# Shrinking island grain in an aluminium bicrystal: level-set equation

## Problem

**System.** Model aluminium wiring film made of two crystals. A columnar island grain sits inside the second grain. The boundary between them runs straight through the film, perpendicular to both film surfaces. The outline of the island in the film plane then fixes the whole boundary, and the problem is planar, $d=2$.

**Premises.**

- Boundary energy per area $\sigma$: constant, independent of orientation.
- Boundary mobility $m$: constant.
- Driving pressure: from boundary energy alone. The film surfaces exert no in-plane force on the boundary.
- The boundary is smooth until the island vanishes.

**Data.** The radii are readings made up for this exercise. The value of $\sigma$ is an assumed model parameter.

| Quantity | Value |
|---|---|
| Radius of circular island at $t=0$, $R_0$ | 2000 nm |
| Radius at $t_1$ = 100 s, $R_1$ | 1700 nm |
| Uncertainty of the reading $R_1$, $u$ | 20 nm |
| Boundary energy $\sigma$ (assumed) | 0.3 J/m² |
| Later time $t_2$ | 300 s |
| Label of a neighbouring level, $\delta$ | 100 nm |
| Semi-axes of a second, elliptical island, $a$ and $b$ | 3000 nm and 1500 nm |

**Tasks.**

1. Describe the boundary as the zero level of a function $\psi(\mathbf x,t)$. Derive the equation of motion of $\psi$ for normal speed $V$, then for motion driven by curvature.
2. Derive $R(t)$ for a sphere in $d$ dimensions. Find the mobility, the lifetime of the circular island, and its radius and boundary speed at $t_2$.
3. Start from the signed distance $\psi=r-R_0$ and let every level move by its own curvature. Find $|\nabla\psi|$ on the boundary at $t_2$, and the distance from the boundary to the level $\psi=\delta$.
4. Find the condition on $V$ under which $\psi$ stays a signed distance. Give a $V$ that meets it for the circular island.
5. Find the lifetime of the elliptical island and its initial boundary speeds on the two axes.
6. Repeat the lifetime calculation for a spherical island enclosed in a thick crystal, with the same $R_0$, $m$ and $\sigma$.

## Solution

### 1. Equation of motion

**Conventions.**

- $\psi<0$ in the island, $\psi>0$ in the surrounding grain, $\psi=0$ on the boundary, with $\nabla\psi\neq0$ there.
- Unit normal $\mathbf n=\nabla\psi/|\nabla\psi|$. It points out of the island.
- $V$ is the boundary velocity along $\mathbf n$. A growing island has $V>0$.
- Curvature $\kappa=\nabla\cdot\mathbf n$, the sum of the principal curvatures. It is positive for a circle or sphere.

**Kinematics.** Follow a point $\mathbf x(t)$ that stays on the boundary and has velocity $\mathbf v$. Then $\psi(\mathbf x(t),t)=0$ at all times. Differentiate:

$$\psi_t+\mathbf v\cdot\nabla\psi=0 .$$

Since $\nabla\psi=|\nabla\psi|\,\mathbf n$ and $\mathbf v\cdot\mathbf n=V$,

$$\boxed{\psi_t+V|\nabla\psi|=0}$$

The tangential part of $\mathbf v$ has dropped out. The same argument with $\psi=c$ in place of $\psi=0$ shows that every level moves along its normal with the value of $V$ assigned to it. Off the boundary, that assignment is a choice.

**Driving pressure.** By the first variation of area, a surface element $dA$ that moves along its normal changes its area at the rate $\kappa V\,dA$. The boundary energy $E$ therefore changes at the rate

$$\frac{dE}{dt}=\int\sigma\kappa V\,dA .$$

The pressure along $+\mathbf n$ is $-\sigma\kappa$. Linear kinetics, speed = mobility × pressure, give

$$V=-m\sigma\kappa,\qquad \frac{dE}{dt}=-\int\frac{V^2}{m}\,dA\le0 .$$

The sign is right: the energy falls. Units: m⁴/(J s) × J/m² × m⁻¹ = m/s.

**Curvature-driven form.** Write $K=m\sigma$, with unit m²/s. Then

$$\psi_t=K|\nabla\psi|\,\nabla\cdot\frac{\nabla\psi}{|\nabla\psi|} .$$

To expand the right side, set $g=|\nabla\psi|$ and let $H$ be the matrix of second derivatives of $\psi$. From $g^2=\nabla\psi\cdot\nabla\psi$ follows $\nabla g=H\mathbf n$. Hence

$$g\kappa=\nabla^2\psi-\mathbf n\cdot\nabla g=\nabla^2\psi-\mathbf n\cdot H\mathbf n ,$$

$$\psi_t=K\left(\nabla^2\psi-\mathbf n\cdot H\mathbf n\right).$$

The second term removes the second derivative along the normal. What remains is diffusion of $\psi$ within the tangent directions.

### 2. Radius, mobility and lifetime

**Formula.** For a sphere in $d$ dimensions $\mathbf n=\hat{\mathbf r}$, so

$$\kappa=\frac{1}{r^{d-1}}\frac{d}{dr}r^{d-1}=\frac{d-1}{r}.$$

On the boundary $V=dR/dt$:

$$R\frac{dR}{dt}=-(d-1)K .$$

Integrate from $R_0$ at $t=0$:

$$\boxed{R^2=R_0^2-2(d-1)m\sigma t}$$

**Reduced mobility.** For the columnar island $d=2$, and the two readings give

$$K=\frac{R_0^2-R_1^2}{2t_1}.$$

K = 5550 nm²/s = 5.55 × 10⁻¹⁵ m²/s.

**Mobility.** m = K/σ = (5.55 × 10⁻¹⁵ m²/s) / (0.3 J/m²) = 1.85 × 10⁻¹⁴ m⁴/(J s).

This value rests on the assumed $\sigma$. The readings fix the product $m\sigma$, not its factors.

**Lifetime.** Set $R=0$:

$$t_\mathrm{life}=\frac{R_0^2}{2K}=t_1\frac{R_0^2}{R_0^2-R_1^2}.$$

t_life = 360 s.

Here $\sigma$ has cancelled, so the lifetime follows from the readings and the premises.

**Effect of the reading error.** Differentiate $t_\mathrm{life}$ with respect to $R_1$, with $R_0$ and $t_1$ fixed. To first order in $u$,

$$\frac{\Delta t_\mathrm{life}}{t_\mathrm{life}}=\frac{2R_1u}{R_0^2-R_1^2}.$$

The relative uncertainty is 6.1 %, or 22 s. The difference of squares in the denominator shows why two nearly equal radii make a poor pair of readings.

**State at $t_2$.** The time $t_2$ lies before the end of the island's life.

- $R(t_2)=\sqrt{R_0^2-2Kt_2}$ = 819 nm.
- V(t₂) = −K/R(t₂) = −(5550 nm²/s) / (819 nm) = −6.78 nm/s.

The negative sign means motion towards the centre of the island.

### 3. Every level moves by its own curvature

**Solve for $\psi$.** Take $V=-K\kappa$ everywhere. For circular levels with $\psi_r>0$ the level-set equation becomes

$$\psi_t=\frac{K}{r}\psi_r .$$

So $\psi$ is constant along paths with $dr/dt=-K/r$, that is, along $r^2+2Kt=\text{const}$. A path that passes through $r$ at time $t$ started at radius $\sqrt{r^2+2Kt}$. There the initial value was this radius minus $R_0$:

$$\psi=\sqrt{r^2+2Kt}-R_0 .$$

Check of the zero level: $\psi=0$ gives $r^2=R_0^2-2Kt$, as in part 2.

**Gradient.**

$$|\nabla\psi|=\frac{r}{\sqrt{r^2+2Kt}},\qquad |\nabla\psi|_{r=R}=\frac{R(t)}{R_0}.$$

At $t_2$ it is (819 nm) / (2000 nm) = 0.409. At $t=0$ it was 1. The function still locates the boundary but no longer measures distance from it.

**Neighbouring level.** Set $\psi=\delta$:

$$r_\delta=\sqrt{(R_0+\delta)^2-2Kt}.$$

- r_δ(t₂) = 1040 nm.
- Distance to the boundary: r_δ − R = 1040 nm − 819 nm = 221 nm.

The label says 100 nm, so the true distance is larger by the factor 2.21. Reason: the inner level has the larger curvature, moves inwards faster and leaves the outer one behind.

Division of the label by the boundary gradient gives $\delta R_0/R$ = 244 nm. This linear estimate is too large here, because $|\nabla\psi|$ rises with $r$.

**Consequence for the perimeter.** The perimeter $L$ of the island is

$$L=\int\delta_D(\psi)\,|\nabla\psi|\,d^2x ,$$

with $\delta_D$ the Dirac delta function. If the factor $|\nabla\psi|$ is left out, the integral is instead

$$\int\delta_D(\psi)\,d^2x=\frac{2\pi R}{R/R_0}=2\pi R_0 .$$

For this $\psi$ the shortened formula returns the initial perimeter at every time before the island vanishes. At $t_2$ it gives 1.26 × 10⁴ nm, while the perimeter is 5140 nm.

### 4. When does $\psi$ stay a signed distance?

**Equation for the gradient.** Let $g=|\nabla\psi|$ again. Differentiate $g^2=\nabla\psi\cdot\nabla\psi$ with respect to time, halve both sides and insert $\psi_t=-Vg$:

$$g\,g_t=\nabla\psi\cdot\nabla\psi_t=-g\,\mathbf n\cdot\nabla(Vg).$$

Divide by $g$ and apply the product rule:

$$g_t+V\,\mathbf n\cdot\nabla g=-g\,\mathbf n\cdot\nabla V .$$

The left side is the rate of change of $g$ along a path with $d\mathbf x/dt=V\mathbf n$.

**Condition.** Work in a band around the boundary where $\psi$ is smooth, and whose paths start in the region where $g=1$ at $t=0$.

- If $\mathbf n\cdot\nabla V=0$ in the band, $g$ is constant along each path and stays 1.
- If $g=1$ in the band at all times, the left side vanishes and $\mathbf n\cdot\nabla V=0$ follows.

Thus

$$\boxed{|\nabla\psi|=1\ \text{is preserved if and only if}\ \mathbf n\cdot\nabla V=0\ \text{in the band}}$$

In words: $V$ must be constant along the normals to the boundary.

**Test on part 3.** There $V=-K/r$, so $\mathbf n\cdot\nabla V=K/r^2>0$ and $g$ falls. On the moving boundary

$$\frac{d\ln g}{dt}=-\frac{K}{R^2}=\frac{1}{R}\frac{dR}{dt},$$

which integrates to $g=R/R_0$, as found before.

**A speed that meets the condition.** Give each point the speed of the nearest boundary point. For the circular island this is uniform in space:

$$V(\mathbf x,t)=-\frac{K}{R(t)} .$$

The solution is $\psi=r-R(t)$. Check: $\psi_t=-dR/dt=K/R$ and $V|\nabla\psi|=-K/R$, with sum zero. The centre $r=0$, where $\mathbf n$ is undefined, is excluded.

**Comparison at $t_2$.**

| Quantity | $V=-K/r$ | $V=-K/R(t)$ |
|---|---|---|
| Boundary radius | 819 nm | 819 nm |
| $\lvert\nabla\psi\rvert$ on the boundary | 0.409 | 1 |
| Distance to level $\psi=\delta$ | 221 nm | 100 nm |

Both choices agree at $r=R$, so both give the same boundary motion. They differ in the spacing of the other levels.

With $V=-K/r$ the profile of $\psi$ is flatter than with $V=-K/R(t)$, yet both cross zero at the same radius. The curves show $\psi(r)$ at $t_2$ = 300 s for the circular island with $R_0$ = 2000 nm and $K$ = 5550 nm²/s. The flatter curve reaches the level $\psi=\delta$, with $\delta$ = 100 nm, farther from the boundary.

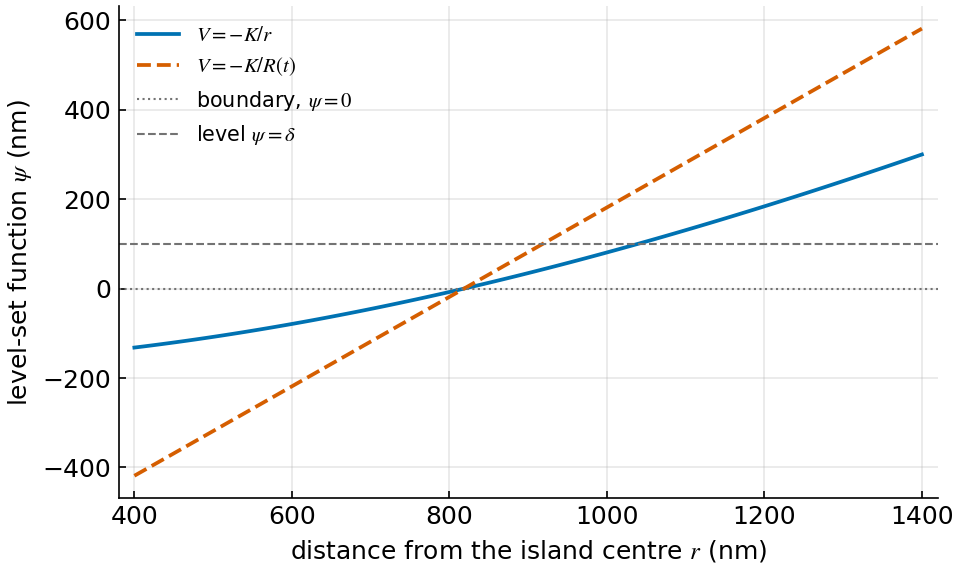

### 5. Elliptical island

**Area law.** Let $S$ be the area of an island with a smooth, simple closed outline, and $s$ the arc length. The area changes at the rate

$$\frac{dS}{dt}=\oint V\,ds=-K\oint\kappa\,ds=-2\pi K .$$

The last step is the theorem of turning tangents. By the theorem of Gage, Hamilton and Grayson, such an outline stays smooth and simple under $V=-K\kappa$ and shrinks to a point. The area law therefore holds to the end:

$$t_\mathrm{life}=\frac{S_0}{2\pi K}.$$

For an ellipse $S_0=\pi ab$, so

$$t_\mathrm{life}=\frac{ab}{2K}.$$

With $a=b=R_0$ this is the lifetime of the circular island.

t_life = 405 s.

**Initial speeds.** Use $\psi=x^2/a^2+y^2/b^2-1$. This is no signed distance, but $\mathbf n$ and $\kappa$ do not require one.

At $(a,0)$ the normal is $\hat{\mathbf x}$ and $|\nabla\psi|=2/a$. The expansion of part 1 leaves $|\nabla\psi|\,\kappa=\psi_{yy}=2/b^2$. Hence

$$\kappa(a,0)=\frac{a}{b^2},\qquad \kappa(0,b)=\frac{b}{a^2},$$

the second by exchange of the axes.

- End of the long axis: V = −Ka/b² = −7.40 nm/s.
- End of the short axis: V = −Kb/a² = −0.925 nm/s.

The ratio of the speeds is $(a/b)^3$ = 8.00.

**Initial change of shape.** Let $X$ and $Y$ be the half-lengths of the island along the two axes. At $t=0$

$$\frac{d}{dt}\ln\frac{X}{Y}=-K\left(\frac{1}{b^2}-\frac{1}{a^2}\right)<0\quad\text{for }a>b .$$

The aspect ratio starts to fall, so the island begins to round off as it shrinks.

### 6. Enclosed spherical island

With $d=3$ the curvature is $2/R$, and the boxed law of part 2 gives

$$R^2=R_0^2-4Kt,\qquad t_\mathrm{life}=\frac{R_0^2}{4K}.$$

- t_life = 180 s, half the columnar value.
- At $t_1$ the radius is 1330 nm, against 1700 nm for the columnar island.
- At $t_2$ the spherical island has vanished, while the columnar one remains.

At equal radius the sphere's boundary moves twice as fast, because it is curved in two directions instead of one.